# Convergence of a density-matrix expansion in a two-level model

For $H=\begin{pmatrix}-1&\lambda\\ \lambda&1\end{pmatrix}$, we expand the projector $P$ on the lower level in powers of $\lambda$. The series starts from the projector on the lower level at $\lambda=0$; idempotency and commutation with $H$ then fix every later order.

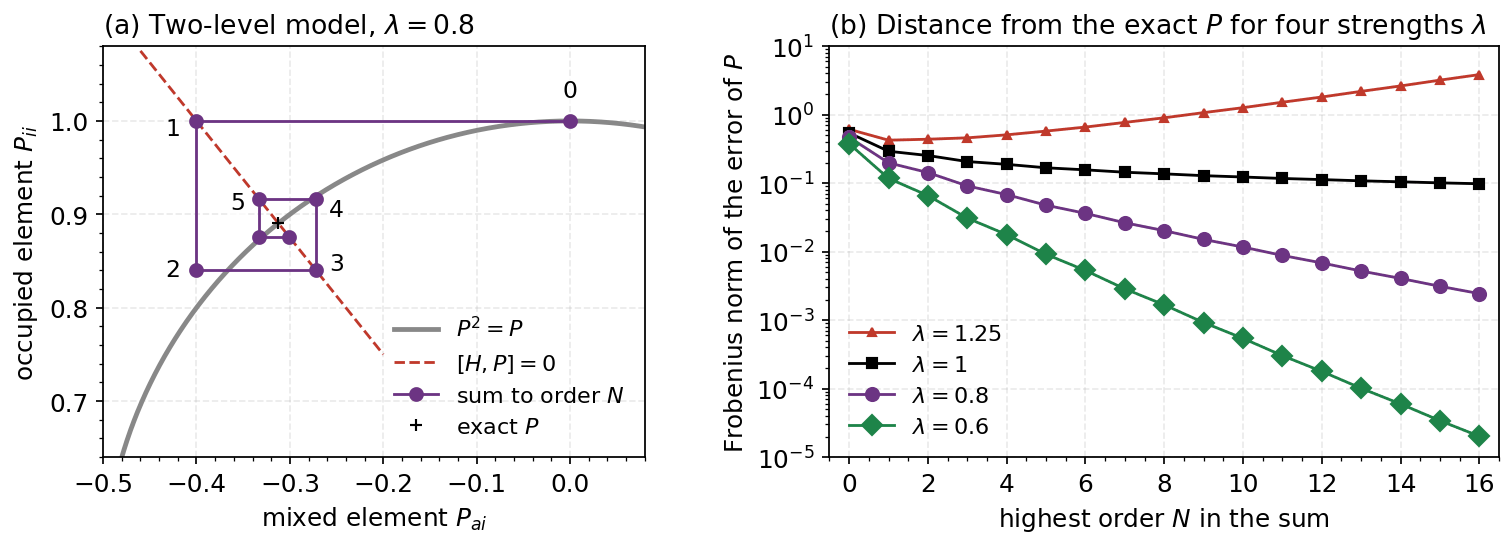

**Figure 1.** Partial sums through order $N$. (a) Elements of $P$ in the $\lambda=0$ basis ($i$ occupied, $a$ empty); numbers give $N$. (b) Error relative to the exact projector, logarithmic scale.

Odd orders change only $P_{ai}$, and each horizontal step in Fig. 1a ends on the dashed line: these sums commute with $H$ exactly. Even orders shift $P_{ii}$ and $P_{aa}$ by opposite amounts, moving the sum vertically towards the grey arc. The gap left at point 2 shows that idempotency holds only through the order summed.

Figure 1b adds the rate at which this spiral closes. Between $N=10$ and 16, the green error falls about 27-fold, or by $27^{-1/6}\approx0.58$ per order, close to $\lambda=0.6$. This near-geometric decay is lost at $\lambda=1$. Beyond it, the red minimum marks the best truncation; further orders do harm. Yet the level gap, $2\sqrt{1+\lambda^2}$, is widest for this very curve. The gap closes only at $\lambda=\pm i$, and the distance to those points limits the series on the real axis.